# Largest number of SRAM tiers on a processor within a temperature budget

## Problem

A processor die carries $N$ identical SRAM tiers, joined to it and to one another by hybrid bonding. Each die releases its heat in a thin device plane. Between any two neighbouring device planes lie, in series, one wiring layer, one bond interface and one thinned silicon layer. The stack is a model system: the entries marked "assumed" are round model parameters, and the numerical results belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Die area | $S$ | 100 mm² | given |
| Coolant temperature | $T_0$ | 310 K | given |
| Highest allowed temperature | $T_{\max}$ | 360 K | given |
| Heat flux of the processor | $p$ | 100 W/cm² | assumed |
| Heat flux of each SRAM tier | $q$ | 8 W/cm² | assumed |
| Silicon thickness | $t_{\mathrm{Si}}$ | 10 µm | assumed |
| Silicon conductivity | $\kappa_{\mathrm{Si}}$ | 100 W/(m K) | assumed |
| Wiring thickness | $t_{\mathrm w}$ | 6 µm | assumed |
| Wiring conductivity across the layer | $\kappa_{\mathrm w}$ | 2.5 W/(m K) | assumed |
| Resistance of a bond interface | $R_{\mathrm b}$ | 0.5 mm² K/W | assumed |
| Resistance from the device plane nearest the cooler to the coolant | $R_{\mathrm c}$ | 30 mm² K/W | assumed |

All thermal resistances are area-specific: each is a temperature drop divided by the heat flux that causes it. Use the following premises.

1. The stack is in a steady state.
2. Sources and layers are uniform over the die area and the side faces are adiabatic, so heat flows along the stacking direction.
3. Fluxes, conductivities and resistances are independent of temperature and of $N$.
4. All heat leaves through a cooler on one face of the stack, and the opposite face is adiabatic.

**(a)** Find the resistance $R$ between neighbouring device planes.

**(b)** Consider a chain of $N$ tiers, each releasing the flux $q$, with resistance $R$ between neighbours. The first tier is joined through a sink resistance $R_s$ to a fixed reference temperature. Derive the largest $N$ for which no tier rises more than $D$ above the reference.

**(c)** In arrangement A the cooler lies beneath the processor and the top of the SRAM stack is adiabatic. Find the largest number of SRAM tiers and the temperature of every device plane at that number.

**(d)** For arrangement A, let $q$ be adjustable. Find the permitted total SRAM flux as a function of $N$ and show that it falls as tiers are added.

**(e)** In arrangement B the cooler lies on top of the SRAM stack, with the same $R_{\mathrm c}$, and the underside of the processor is adiabatic. Find the largest number of tiers at the tabulated fluxes.

**(f)** Arrangement A is to carry one tier more than found in (c), at the tabulated fluxes. What value of $R_{\mathrm c}$, or alternatively of $R$, achieves this?

## Solution

### (a) Resistance between tiers

In a layer without sources the steady flux $j$ is constant. Fourier's law, $j=-\kappa\,dT/dz$, then gives a temperature drop $jt/\kappa$ across a thickness $t$, so the layer has the resistance $t/\kappa$. The same flux crosses the silicon, the wiring and the bond, and their temperature drops add:

$$R=\frac{t_{\mathrm{Si}}}{\kappa_{\mathrm{Si}}}+\frac{t_{\mathrm w}}{\kappa_{\mathrm w}}+R_{\mathrm b}.$$

One micrometre divided by 1 W/(m K) equals 1 mm² K/W. Hence

$$R=(0.10+2.40+0.50)\ \mathrm{mm^2\,K/W}=3\ \mathrm{mm^2\,K/W}.$$

In matching units the fluxes are $p=1\ \mathrm{W/mm^2}$ and $q=0.0800\ \mathrm{W/mm^2}$, so that a flux times a resistance is a temperature difference in kelvin.

### (b) The chain of equal tiers

Number the tiers $k=1,\dots,N$ starting from the sink, and let $\theta_k$ be the rise of tier $k$ above the reference temperature. Take $q$, $R$, $R_s$ and $D$ to be positive.

**Energy balance.** The far face is adiabatic, so the heat of all $N$ tiers crosses the sink resistance:

$$\theta_1=NqR_s .$$

The link between tiers $k$ and $k+1$ carries the heat of the $N-k$ tiers that lie beyond it:

$$\theta_{k+1}-\theta_k=(N-k)\,qR,\qquad k=1,\dots,N-1. \tag{1}$$

**Temperature profile.** Adding the drops across the first $k-1$ links gives

$$\theta_k=NqR_s+qR\sum_{m=1}^{k-1}(N-m)=NqR_s+\frac{qR}{2}(k-1)(2N-k). \tag{2}$$

Every step in (1) is positive, and the temperature varies monotonically between neighbouring device planes. The highest rise is therefore that of tier $N$:

$$\theta_N=NqR_s+\frac{qR}{2}N(N-1). \tag{3}$$

The sink term is linear in $N$. The link term is quadratic, because an added tier brings one more link and also sends its heat through all the existing links.

**The budget.** Multiplying the condition $\theta_N\le D$ by the positive factor $2/(qR)$ turns it into

$$N^2+2\left(\frac{R_s}{R}-\frac12\right)N-\frac{2D}{qR}\le 0 .$$

The two roots of the quadratic have the product $-2D/(qR)$, which is negative, so one root is negative and the other positive. The inequality holds between the roots. For $N\ge0$ it is thus equivalent to $N\le N_*$, where the positive root is

$$N_*=\frac12-\frac{R_s}{R}+\sqrt{\left(\frac{R_s}{R}-\frac12\right)^2+\frac{2D}{qR}}. \tag{4}$$

Both $R_s/R$ and $D/(qR)$ are pure numbers. The tier count is a whole number, so its largest value is the integer part of the root:

$$\boxed{N_{\max}=\left\lfloor \frac12-\frac{R_s}{R}+\sqrt{\left(\frac{R_s}{R}-\frac12\right)^2+\frac{2D}{qR}}\right\rfloor} \tag{5}$$

By (3), a single tier rises by $qR_s$, so $N_{\max}\ge1$ requires $qR_s\le D$.

### (c) Arrangement A: cooler beneath the processor

**Reduction to the chain.** The cooler carries the flux $p+Nq$, which puts the processor at

$$T_{\mathrm P}=T_0+(p+Nq)R_{\mathrm c}.$$

The link from the first SRAM tier to the processor carries $Nq$, so

$$T_1=T_{\mathrm P}+NqR=(T_0+pR_{\mathrm c})+Nq\,(R_{\mathrm c}+R).$$

The higher links obey (1). The SRAM tiers therefore form the chain of part (b), with the reference temperature $T_0+pR_{\mathrm c}$ and

$$R_s=R_{\mathrm c}+R,\qquad D=T_{\max}-T_0-pR_{\mathrm c}. \tag{6}$$

The processor is cooler than the first tier, so it meets the limit whenever the top tier does.

**Numbers.** The processor's own heat takes up

$$pR_{\mathrm c}=(1\ \mathrm{W/mm^2})(30\ \mathrm{mm^2\,K/W})=30\ \mathrm K$$

of the available $T_{\max}-T_0=50\ \mathrm K$. This leaves $D=20\ \mathrm K$ above a reference temperature of 340.0 K. With $R_s=33\ \mathrm{mm^2\,K/W}$, the two pure numbers in (4) are

$$\frac{R_s}{R}=11,\qquad \frac{2D}{qR}=\frac{2\times 20\ \mathrm K}{(0.0800\ \mathrm{W/mm^2})(3\ \mathrm{mm^2\,K/W})}=166.7.$$

Then

$$N_*=-10.5+\sqrt{(10.5)^2+166.7}=6.14,\qquad \boxed{N_{\max}=6}$$

**Temperatures.** Equation (2), with $T_k=T_0+pR_{\mathrm c}+\theta_k$, gives the profile at this tier count.

| Device plane | Flux leaving towards the cooler (W/cm²) | Temperature (K) |
|---|---|---|
| Processor | 148 | 354.40 |
| Tier 1 | 48 | 355.84 |
| Tier 2 | 40 | 357.04 |
| Tier 3 | 32 | 358.00 |
| Tier 4 | 24 | 358.72 |
| Tier 5 | 16 | 359.20 |
| Tier 6 | 8 | 359.44 |

The cooler removes the power $(p+Nq)S=148\ \mathrm W$.

**Check of the integer part.** For $N=6$, the two terms of (3) are 15.84 K and 3.60 K. Their sum, 19.44 K, is below $D$. For $N=7$ the sum is 23.52 K, and the top tier would reach 363.52 K, which is above $T_{\max}$.

### (d) Permitted total flux

Write $Q=Nq$ for the total SRAM flux. Equation (3) becomes

$$\theta_N=Q\left[R_s+\frac{(N-1)R}{2}\right],$$

and setting $\theta_N=D$ gives

$$\boxed{Q_{\max}(N)=\frac{D}{R_s+(N-1)R/2}} \tag{7}$$

The heat of tier $k$ reaches the reference through the resistance $R_s+(k-1)R$. The denominator of (7) is the mean of these path resistances:

$$\frac1N\sum_{k=1}^{N}\left[R_s+(k-1)R\right]=R_s+\frac{(N-1)R}{2}.$$

Each added tier raises this mean by $R/2$. By (6), $D$ and $R_s$ depend on neither $N$ nor $q$, so

$$Q_{\max}(N)-Q_{\max}(N+1)=\frac{DR/2}{\left[R_s+(N-1)R/2\right]\left[R_s+NR/2\right]}>0 .$$

The permitted total flux therefore falls with every added tier, and the permitted flux per tier, $Q_{\max}/N$, falls faster than $1/N$.

| $N$ | $Q_{\max}$ (W/cm²) | $Q_{\max}/N$ (W/cm²) |
|---|---|---|
| 1 | 60.6 | 60.6 |
| 2 | 58.0 | 29.0 |
| 4 | 53.3 | 13.3 |
| 6 | 49.4 | 8.23 |
| 7 | 47.6 | 6.80 |
| 12 | 40.4 | 3.37 |

The tier flux of 8 W/cm² lies between the per-tier entries for six and seven tiers, in agreement with (c). The permitted total flux drops to half of its single-tier value $D/R_s$ when $(N-1)R/2=R_s$, that is, at $N=1+2R_s/R=23$.

### (e) Arrangement B: cooler on top of the SRAM

Number the tiers from the cooler again, so that tier 1 is now the uppermost and the processor is plane $N+1$. The cooler still carries $p+Nq$. The link between planes $k$ and $k+1$ now carries $p+(N-k)q$, for $k=1,\dots,N$. All these fluxes are directed towards the cooler, so the processor is the hottest plane:

$$T_{\mathrm P}=T_0+(p+Nq)R_{\mathrm c}+R\sum_{k=1}^{N}\left[p+(N-k)q\right].$$

Carrying out the sum and collecting the terms proportional to $N$ gives

$$T_{\mathrm P}-(T_0+pR_{\mathrm c})=Nq\left(R_{\mathrm c}+\frac{p}{q}R\right)+\frac{qR}{2}N(N-1). \tag{8}$$

This has the form of (3). Equation (5) applies with the same $D$ and with $R_s$ replaced by

$$R_s'=R_{\mathrm c}+\frac pq R=67.5\ \mathrm{mm^2\,K/W}.$$

With $R_s'/R=22.5$,

$$N_*=-22+\sqrt{(22)^2+166.7}=3.51,\qquad \boxed{N_{\max}=3}$$

By (8), the processor is at 356.92 K with 3 tiers, below the limit. With 4 tiers it would be at 363.04 K, above the limit.

At equal $N$, the peak temperature of B exceeds that of A by

$$Nq\,(R_s'-R_s)=NR\,(p-q).$$

The difference is positive for $p>q$, and with the present data it amounts to 2.76 K per tier.

Equations (3) and (8) give the peak temperatures of arrangement A (top tier) and arrangement B (processor), plotted here at the tabulated fluxes and resistances with $N$ treated as continuous. Both curves start from $T_0+pR_{\mathrm c}=340$ K, but B rises faster because the processor's heat crosses every link. It reaches $T_{\max}=360$ K at $N_*=3.51$, against $N_*=6.14$ for A, so the budget allows 3 tiers in B and 6 in A.

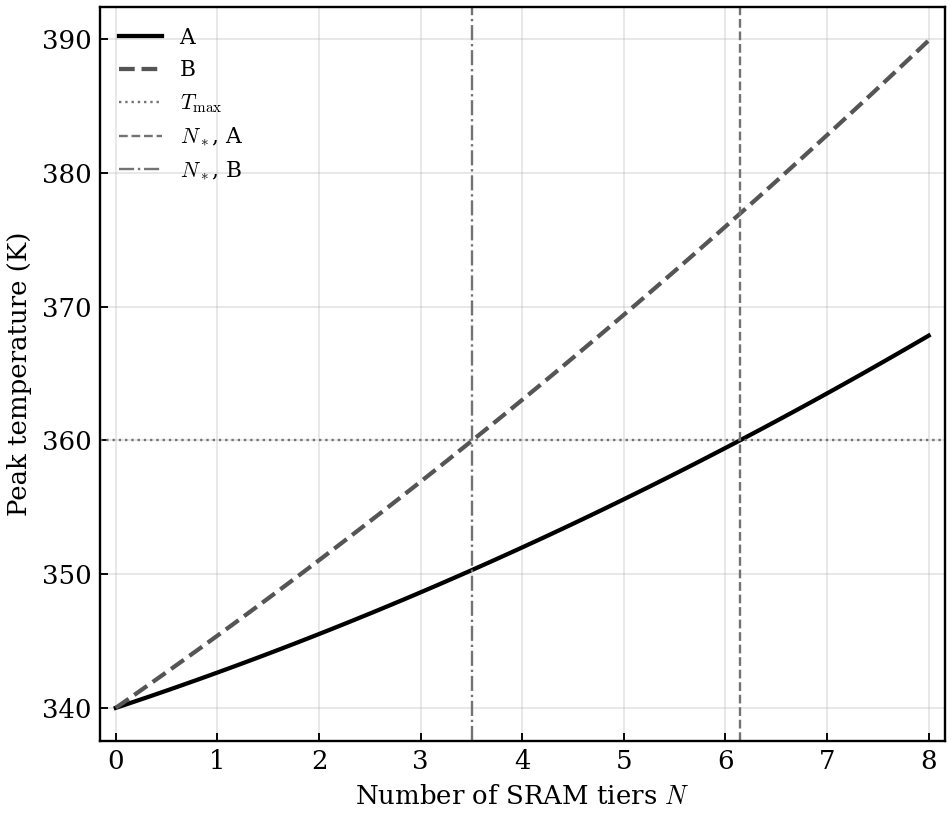

### (f) One more tier in arrangement A

Inserting (6) into (3) expresses the budget in terms of the two resistances:

$$(p+Nq)R_{\mathrm c}+\frac{qR}{2}N(N+1)\le T_{\max}-T_0. \tag{9}$$

The target is $N=7$.

**Changing the cooler.** At fixed $R$, condition (9) requires

$$R_{\mathrm c}\le\frac{T_{\max}-T_0-qRN(N+1)/2}{p+Nq}=\frac{43.28\ \mathrm K}{1.56\ \mathrm{W/mm^2}}=27.7\ \mathrm{mm^2\,K/W}.$$

This is a reduction of 7.5 %.

**Changing the links.** At fixed $R_{\mathrm c}$, it requires

$$R\le\frac{D-NqR_{\mathrm c}}{qN(N+1)/2}=\frac{3.20\ \mathrm K}{2.24\ \mathrm{W/mm^2}}=1.43\ \mathrm{mm^2\,K/W}.$$

This is a reduction of 52 %, larger than the one needed at the cooler. A bond of zero resistance would leave $R=2.50\ \mathrm{mm^2\,K/W}$, which still exceeds the bound. With the silicon, the bond and the wiring thickness unchanged, the wiring resistance must fall to 0.829 mm² K/W or less, which requires a wiring conductivity of at least 7.24 W/(m K).

Finally, the link term in (9) is non-negative, so any admissible tier count satisfies

$$N\le\frac{D}{qR_{\mathrm c}}=8.33.$$

Under premises 1 to 4, with the tabulated cooler and fluxes, no reduction of the inter-tier resistance allows the model stack more than 8 SRAM tiers.